# Saturation of laser-induced colour-centre absorption

## 1. Model and premises

An F-type centre is an electron bound at an anion vacancy. A precursor is a site that can become such a centre. All densities and intensities are local.

1. The density $P$ of sites is fixed. Each site is either a centre (density $C$) or a precursor (density $P-C$).
2. Two-photon absorption turns a precursor into a centre at the rate $aI^2$ per precursor, with $a>0$ and intensity $I>0$.
3. One-photon absorption turns a centre back into a precursor at the rate $bI$ per centre, $b\ge 0$.
4. Thermal recovery does the same in light and dark at the rate $k$ per centre, $k\ge 0$.
5. Illumination starts at $t=0$ with $C=0$. Until section 6, $I$ is constant in time.
6. A centre has the absorption cross-section $\sigma$ at the laser wavelength $\lambda$. A precursor has no one-photon absorption there. The induced absorption coefficient, defined for intensity, is therefore
$$\alpha=\sigma C .$$

The constant $b$ follows from $\sigma$. The photon flux is $I\lambda/(hc)$, so a centre absorbs $\sigma I\lambda/(hc)$ photons per unit time. Let a fraction $\eta$ of these absorptions restore the precursor, and let the other excited centres return to their ground state before any further event. Then
$$b=\frac{\eta\,\sigma\lambda}{hc}.$$

## 2. Rate equation and its solution

Creation acts on $P-C$ sites, and both loss processes act on $C$ sites:
$$\frac{dC}{dt}=aI^2(P-C)-(bI+k)C .$$

Collect the terms in $C$:
$$\frac{dC}{dt}+\Gamma C=PaI^2,\qquad \Gamma=aI^2+bI+k .$$

The term $aI^2$ in $\Gamma$ comes from the depletion of precursors. Since $\Gamma$ is constant, multiplication by $e^{\Gamma t}$ makes the left side a derivative:
$$\frac{d}{dt}\left(Ce^{\Gamma t}\right)=PaI^2e^{\Gamma t}.$$

Integrate from $0$ to $t$ with $C(0)=0$:
$$Ce^{\Gamma t}=PaI^2\,\frac{e^{\Gamma t}-1}{\Gamma}.$$

Division by $e^{\Gamma t}$ gives the result:
$$\boxed{C(t)=\frac{PaI^2}{aI^2+bI+k}\left[1-e^{-(aI^2+bI+k)t}\right]}$$

The induced absorption is $\alpha(t)=\sigma C(t)$.

## 3. Early growth and saturation

**Early growth.** For $x\ge0$, $x-x^2/2\le 1-e^{-x}\le x$. With $x=\Gamma t$,
$$PaI^2t\left(1-\frac{\Gamma t}{2}\right)\le C(t)\le PaI^2t .$$
For $\Gamma t\ll1$ the absorption is thus quadratic in $I$, whichever loss process is the stronger.

**Saturation.** For $\Gamma t\gg1$ the exponential vanishes and
$$C_s=\frac{PaI^2}{aI^2+bI+k},\qquad \alpha_s=\sigma C_s .$$
The approach has the time constant $1/\Gamma$. Both loss processes lower $C_s$ and shorten this time.

**Reciprocal form.** Inversion of $C_s$ gives
$$\frac{P}{C_s}=1+\frac{b}{a}\frac1I+\frac{k}{a}\frac1{I^2}.$$
Saturated values therefore fix the ratios $b/a$ and $k/a$. The rates themselves need a time-dependent quantity such as $\Gamma$.

## 4. Weak-light scaling of the saturated absorption

Weak light means here that few precursors are converted: $aI^2\ll bI+k$. Factor the denominator:
$$C_s=\frac{PaI^2}{bI+k}\,\frac{1}{1+aI^2/(bI+k)}\simeq\frac{PaI^2}{bI+k}.$$

Two cases follow.

- **Recovery dominates**, $bI\ll k$:
$$\alpha_s\simeq\frac{\sigma Pa}{k}\,I^2 .$$
- **Bleaching dominates**, $bI\gg k$:
$$\alpha_s\simeq\frac{\sigma Pa}{b}\,I .$$

In the second case one power of $I$ cancels because the loss rate also grows with $I$.

The conditions of the linear law combine to
$$\frac{k}{b}\ll I\ll\frac{b}{a},$$
which requires $b^2\gg ak$. For $k>0$ the linear law belongs to this intermediate range, and the limit $I\to0$ is quadratic. For $k=0$ and $b>0$ the linear law extends down to $I\to0$.

## 5. Local exponent

Define $n=d\ln C_s/d\ln I$. From $\ln C_s=\ln(Pa)+2\ln I-\ln\Gamma$,
$$n=2-\frac{2aI^2+bI}{\Gamma}=\frac{bI+2k}{aI^2+bI+k}.$$
Hence $n\ge0$: the saturated density never falls when $I$ rises.

For $k>0$, set
$$I=I_1e^{y},\qquad I_1=\sqrt{k/a},\qquad \beta=\frac{b}{\sqrt{ak}} .$$
Then $aI^2=ke^{2y}$ and $bI=k\beta e^{y}$. Subtract 1 from $n$ and divide numerator and denominator by $ke^y$:
$$n-1=\frac{k-aI^2}{\Gamma}=\frac{e^{-y}-e^{y}}{e^{y}+e^{-y}+\beta}=-\frac{\sinh y}{\cosh y+\beta/2}.$$

At $I=I_1$ the exponent is 1 for every $\beta$, even without bleaching. A single local exponent of 1 is therefore no proof of bleaching. A wide range with $n$ near 1 is the signature, and its width follows from a bound. Since $2|\sinh y|\le e^{|y|}$ and $\cosh y>0$,
$$|n-1|\le\frac{e^{|y|}}{\beta}\qquad(\beta>0).$$

The deviation is at most $\varepsilon$ if $|y|\le\ln(\varepsilon\beta)$, which needs $\varepsilon\beta\ge1$. With $I_1/\beta=k/b$ and $I_1\beta=b/a$, this range is
$$\frac{k}{\varepsilon b}\le I\le\frac{\varepsilon b}{a}.$$

## 6. Pulsed illumination

Let rectangular pulses of intensity $I$ and duration $\tau$ repeat with period $T$, with darkness between them. The duty factor is $\delta=\tau/T$. The symbols $\Gamma$ and $C_s$ keep their meaning for constant intensity $I$.

Let $C_m$ be the density at the end of pulse $m$, with $C_0=0$. The dark interval multiplies the density by $e^{-k(T-\tau)}$. The next pulse moves it towards $C_s$ and multiplies its distance from $C_s$ by $e^{-u}$, where $u=\Gamma\tau$. Hence
$$C_m=C_s(1-e^{-u})+e^{-w}C_{m-1},$$
$$w=u+k(T-\tau)=\bar\Gamma T,\qquad \bar\Gamma=\delta aI^2+\delta bI+k .$$

Repeated insertion gives a geometric sum. After $N$ pulses,
$$C_N=C_s\,\frac{1-e^{-u}}{1-e^{-w}}\left(1-e^{-Nw}\right).$$

Introduce
$$g(x)=\frac{1-e^{-x}}{x}=\int_0^1e^{-xs}\,ds,\qquad \bar C_s=\frac{P\,\delta aI^2}{\bar\Gamma}.$$
Because $C_su=PaI^2\tau=\bar C_sw$,
$$C_N=\bar C_s\,\frac{g(u)}{g(w)}\left(1-e^{-\bar\Gamma NT}\right).$$

The integral shows that $g$ decreases from $g(0)=1$. With $u\le w$,
$$1\le\frac{g(u)}{g(w)}\le\frac1{g(w)}\le1+w .$$
The last step is equivalent to $(1+w)e^{-w}\le1$, which follows from $e^w\ge1+w$.

For $w\ll1$ the boxed formula therefore holds at $t=NT$ with the replacements $a\to\delta a$ and $b\to\delta b$, while $k$ stays. The relative error is at most $w$. The same replacements apply to the scaling laws and to $n$.

## 7. Numerical illustration

The system is a model calcium fluoride lens element with F-type centres, exposed at 193 nm. Its material parameters are assumed, so the results are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Wavelength $\lambda$ | 193 nm | given |
| Intensity in the pulse $I$ | 5 × 10⁴ W/cm² | given |
| Pulse duration $\tau$ | 20 ns | given |
| Repetition rate $1/T$ | 4000 s⁻¹ | given |
| Number of pulses $N$ | 20000 | given |
| Path length $L$ | 2 cm | given |
| Site density $P$ | 10¹⁷ cm⁻³ | assumed |
| Creation constant $a$ | 10⁻⁸ cm⁴ W⁻² s⁻¹ | assumed |
| Cross-section $\sigma$ | 10⁻¹⁷ cm² | assumed |
| Bleaching fraction $\eta$ | 0.01 | assumed |
| Recovery rate $k$ | 0.01 s⁻¹ | assumed |

**Rates.** The photon energy is $hc/\lambda=$ 6.42 eV, which gives $b=$ 0.0972 cm²/J. The duty factor is $\delta=$ 8.00 × 10⁻⁵. The averaged rates are

- creation: $\delta aI^2=$ 0.00200 s⁻¹,
- bleaching: $\delta bI=$ 0.389 s⁻¹,
- total: $\bar\Gamma=$ 0.401 s⁻¹.

The time constant is $1/\bar\Gamma=$ 2.50 s. The averaging error is at most $w=$ 1.00 × 10⁻⁴ in relative terms.

**Saturated value.**
$\bar C_s=$ 4.99 × 10¹⁴ cm⁻³, a fraction 0.00499 of the sites. The induced absorption coefficient is $\sigma\bar C_s=$ 0.00499 cm⁻¹.

**After the exposure.** The pulses take $NT=$ 5 s. The bracket in the boxed formula is then 0.865, and
$$\alpha=\sigma\bar C_s\left(1-e^{-\bar\Gamma NT}\right)$$
equals 0.00432 cm⁻¹.

**Scaling.** Bleaching is faster than recovery by a factor of 38.9 and faster than creation by a factor of 194. The model is thus in the linear range. Its local exponent is $n=$ 1.02, and doubling the pulse intensity multiplies the saturated absorption by 2.02.

With bleaching, the local exponent stays near 1 over a wide range of intensities, whereas without bleaching it only passes through 1 on its way from 2 to 0. The two curves show $n$ for the averaged rates against the pulse intensity $I$, with $\eta=$ 0.01 and $\eta=0$; the pulse duration, the repetition rate and the other material parameters are those of the table. They cross at $I=\sqrt{k/(\delta a)}=$ 1.12 × 10⁵ W/cm², where $n=1$ in both cases.

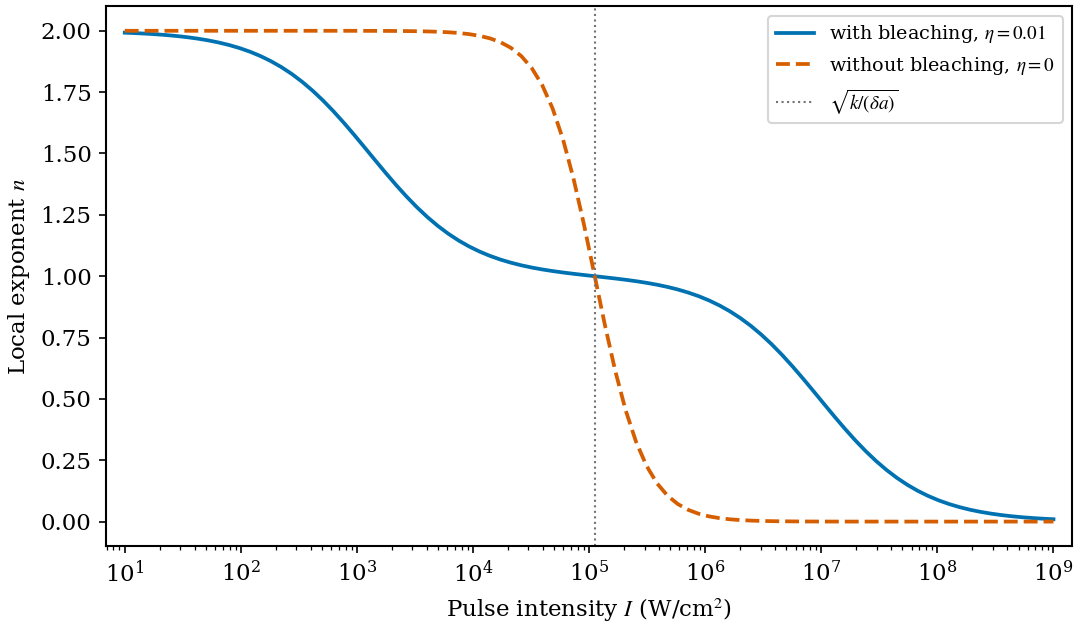

**Loss along the path.** Let the beam be collimated, with an intensity that does not rise along the path. Since $\bar C_s$ does not fall when $I$ rises, its value at the entrance face bounds the density everywhere. With the tabulated $I$ at that face, the centres remove at most the fraction
$$1-e^{-\sigma\bar C_sL},$$
which is 0.993 % in the averaged description.